# Flicker bands in a rolling shutter when the light is not a sinusoid

## The row signal

A rolling shutter exposes row $n$ from $t_n=n\,t_{\rm row}$ to $t_n+T$. Take light that is uniform over the frame, with an irradiance $I(t)$ that repeats at frequency $f$. The pixels are identical and linear, have no dark signal or noise, and start and stop collecting sharply. With a constant responsivity $K$, the row signal is

$$S=K\int_{t_n}^{t_n+T} I(t)\,dt. \tag{1}$$

Treat $n$ as continuous, so that the rows sample a smooth profile, and define the band contrast from the extremes of that profile:

$$C=\frac{S_{\max}-S_{\min}}{S_{\max}+S_{\min}}.$$

Write $\omega=2\pi f$ and $x=\pi fT$, and let $\theta=\omega(t_n+T/2)$ be the flicker phase at the middle of the exposure.

> **Predict.** A component $\cos(k\omega t+\varphi)$, with $k$ a positive integer, is averaged over the exposure. What happens to its amplitude and its phase?

The integral is a difference of two sines, and $\omega T=2x$, so

$$\frac1T\int_{t_n}^{t_n+T}\cos(k\omega t+\varphi)\,dt=s_k\cos(k\theta+\varphi),\qquad s_k=\frac{\sin kx}{kx}. \tag{2}$$

The average is the mid-exposure value multiplied by $s_k$.

For sinusoidal light, $I=I_0(1+m\cos\omega t)$, equation (2) gives $S=S_0(1+ms_1\cos\theta)$ with $S_0=KI_0T$. The phase advances by $\omega t_{\rm row}$ per row. The contrast and the band spacing in rows are therefore

$$C_0=m\left|\frac{\sin\pi fT}{\pi fT}\right|,\qquad P=\frac{1}{f\,t_{\rm row}}, \tag{3}$$

and the bands vanish when $fT$ is a positive integer.

## Where the sinusoid enters

> **Predict.** Three statements have been made, about contrast, spacing and vanishing. Which of them needs the light to be sinusoidal?

Increasing $n$ by $P$ moves both limits of (1) by one period. The profile thus repeats after $P$ rows for any periodic light. Differentiating (1) gives

$$\frac{dS}{dt_n}=K\,[I(t_n+T)-I(t_n)],$$

which is zero for every row when $T$ is a whole number of periods. The vanishing needs no sinusoid either.

The contrast formula uses the sinusoid twice. A single factor $s_1$ describes the whole effect of the exposure. The crest and trough also lie equally far from the mean, which makes $S_{\max}+S_{\min}=2S_0$.

## Adding the second harmonic

Keep the next term of the Fourier series of the light:

$$I=I_0\,[1+m\cos\omega t+m_2\cos(2\omega t+\varphi)].$$

Here $m$ is the amplitude of the fundamental relative to the mean. Take $0\le m_2<m/4$, take $m+m_2\le1$ so that the irradiance is nowhere negative, and take $0<fT<1$ so that $s_1>0$.

> **Predict.** Relative to the fundamental, is the harmonic stronger or weaker in the image than in the light?

Apply (2) to each term and use $s_2=s_1\cos x$, which follows from $\sin2x=2\sin x\cos x$:

$$S=S_0\,[1+C_0\,g(\theta)],\qquad g=\cos\theta+\varepsilon\cos(2\theta+\varphi),$$

$$\varepsilon=\frac{m_2s_2}{ms_1}=\frac{m_2}{m}\cos\pi fT. \tag{4}$$

The harmonic is weaker by the factor $|\cos\pi fT|$, and so $|\varepsilon|<1/4$.

> **Predict.** Can a harmonic of this size put an extra bright band between two existing ones?

With $\psi=2\theta+\varphi$, the derivatives are

$$g'=-\sin\theta-2\varepsilon\sin\psi,\qquad g''=-\cos\theta-4\varepsilon\cos\psi.$$

Where $g'=0$, we have $\cos^2\theta=1-4\varepsilon^2\sin^2\psi>16\varepsilon^2\cos^2\psi$, because $16\varepsilon^2<1$. At a stationary point, $g''$ therefore has the sign of $-\cos\theta$. Every stationary point in the half-cycle with $\cos\theta>0$ is a maximum, and every one in the other half-cycle is a minimum. Two maxima in the same half-cycle would need a minimum between them. Each period thus holds one bright band and one dark band, and the spacing remains $P$.

## The first correction to the contrast

> **Predict.** To first order in $\varepsilon$, does the harmonic change the difference $S_{\max}-S_{\min}$, the sum $S_{\max}+S_{\min}$, or both?

Put $\theta=\delta$ near the crest and $\theta=\pi+\delta$ near the trough. The shift $\delta$ is of order $\varepsilon$. Through second order, with the upper signs for the crest,

$$g\simeq\pm\left(1-\frac{\delta^2}{2}\right)+\varepsilon\cos\varphi-2\varepsilon\delta\sin\varphi.$$

This is stationary at $\delta=\mp2\varepsilon\sin\varphi$, where

$$g_{\max,\min}=\pm\left(1+2\varepsilon^2\sin^2\varphi\right)+\varepsilon\cos\varphi+O(\varepsilon^3).$$

The harmonic completes a full cycle between $\theta=0$ and $\theta=\pi$, so at first order it moves crest and trough by the same amount. The sum changes at first order and the difference at second order.

Define $b=C_0\varepsilon=m_2s_2$. The definition of contrast gives

$$C=\frac{C_0\,(g_{\max}-g_{\min})}{2+C_0\,(g_{\max}+g_{\min})}=C_0\,\frac{1+2\varepsilon^2\sin^2\varphi}{1+b\cos\varphi}+O(\varepsilon^3).$$

Expanding the denominator,

$$\frac{C}{C_0}-1=-b\cos\varphi+\left(b^2\cos^2\varphi+2\varepsilon^2\sin^2\varphi\right)+O(\varepsilon^3). \tag{5}$$

The first correction is the term linear in $m_2$:

$$\boxed{\,C\simeq m\,\frac{\sin\pi fT}{\pi fT}\left[1-m_2\,\frac{\sin2\pi fT}{2\pi fT}\,\cos\varphi\right]} \tag{6}$$

For $\varphi=0$ or $\pi$, the derivative $g'$ vanishes at $\theta=0$ and $\pi$, so the extremes stay there. In these two cases $C=C_0/(1+b)$ and $C=C_0/(1-b)$ respectively, without expansion.

## Its size for a display backlight

Let a backlight flicker at 240 Hz and be filmed with an exposure of 1 ms. For a model backlight and sensor, assume $m$ = 0.5, $m_2$ = 0.1 and a row time of 0.01 ms. The spacing and contrasts below belong to this model.

With $fT$ = 0.24, the exposure factors are $s_1$ = 0.908 and $s_2$ = 0.662. Equation (3) gives $C_0$ = 0.454 and a spacing of 417 rows. The expansion parameters are $\varepsilon$ = 0.146 and $b$ = 0.0662.

> **Predict.** For the assumed phases $\varphi=0$, $\pi/2$ and $\pi$, decide whether the contrast rises or falls.

The table gives the relative change $C/C_0-1$. The last two columns come from locating the extremes of (1) numerically.

| $\varphi$ | First order (%) | Through second order (%) | Numerical (%) | Contrast $C$ |
|---|---|---|---|---|
| $0$ | -6.62 | -6.18 | -6.21 | 0.426 |
| $\pi/2$ | 0 | 4.25 | 3.88 | 0.472 |
| $\pi$ | 6.62 | 7.06 | 7.09 | 0.486 |

The first correction has a magnitude of up to 6.6% of $C_0$, which is $bC_0$ = 0.030 in contrast. The exposure itself lowers the contrast of sinusoidal light by $m-C_0$ = 0.046, so at $\varphi=0$ or $\pi$ the first correction is about two thirds as large as that reduction.

At $\varphi=\pi/2$ the first correction is zero, and the term $2\varepsilon^2$ raises the contrast. The largest gap between (5) and the numerical column occurs at this phase and is 0.37 percentage points.

The numerical contrast lies above the first-order result at every phase, by little at $\varphi=0$ and $\pi$ and by most near $\pi/2$. The curves show $C/C_0-1$ against $\varphi$ for $m$ = 0.5, $m_2$ = 0.1 and $fT$ = 0.24. Keeping the second-order terms of (5) closes most of the gap across the whole range.

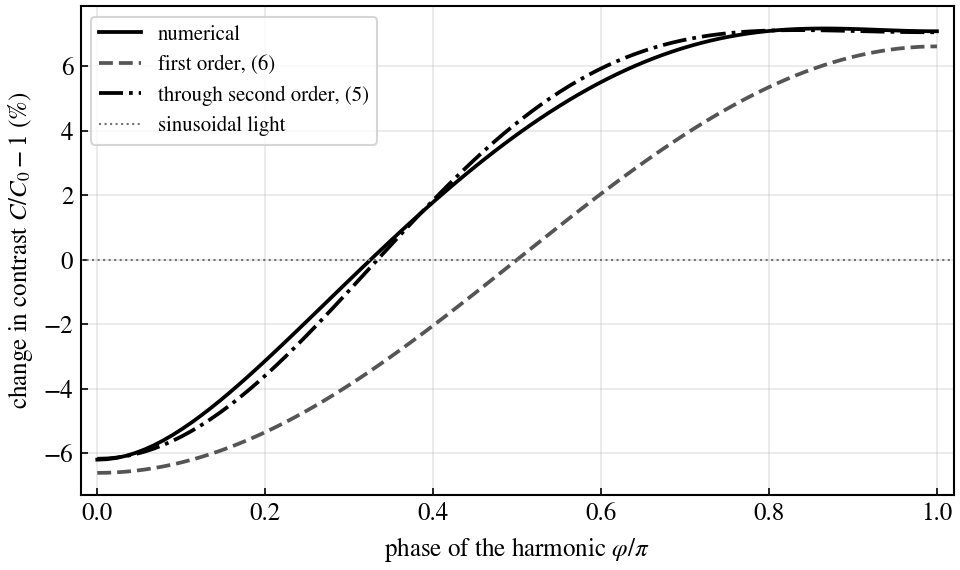

## Two checks on understanding

> **Predict.** Suppose the depth inserted in (3) is the light's own peak-to-trough depth, $M=(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$. Does the correction keep its sign?

As $T\to0$, the row profile follows the light and both exposure factors tend to 1. Equation (6) then gives $M\simeq m(1-m_2\cos\varphi)$. Dividing (6) by $Ms_1$,

$$\frac{C}{Ms_1}\simeq1+m_2(1-s_2)\cos\varphi.$$

In this setting $0<s_2<1$, so the sign reverses. At $\varphi=0$ the contrast exceeds $Ms_1$ by 3.38% at first order. The unexpanded ratio $(1+m_2)/(1+b)$ gives 3.17%. The harmonic raises the midpoint between crest and trough less in the image than in the light, which leaves the image more contrast than $Ms_1$.

> **Predict.** Is there an exposure that removes the harmonic and keeps the bands?

By (4), $\varepsilon=0$ at $fT=1/2$, which here means $T$ = 2.08 ms. Each row then integrates one full cycle of the harmonic. For every $\varphi$ the bands are sinusoidal, and (3) holds without correction, with $C=2m/\pi$ = 0.318.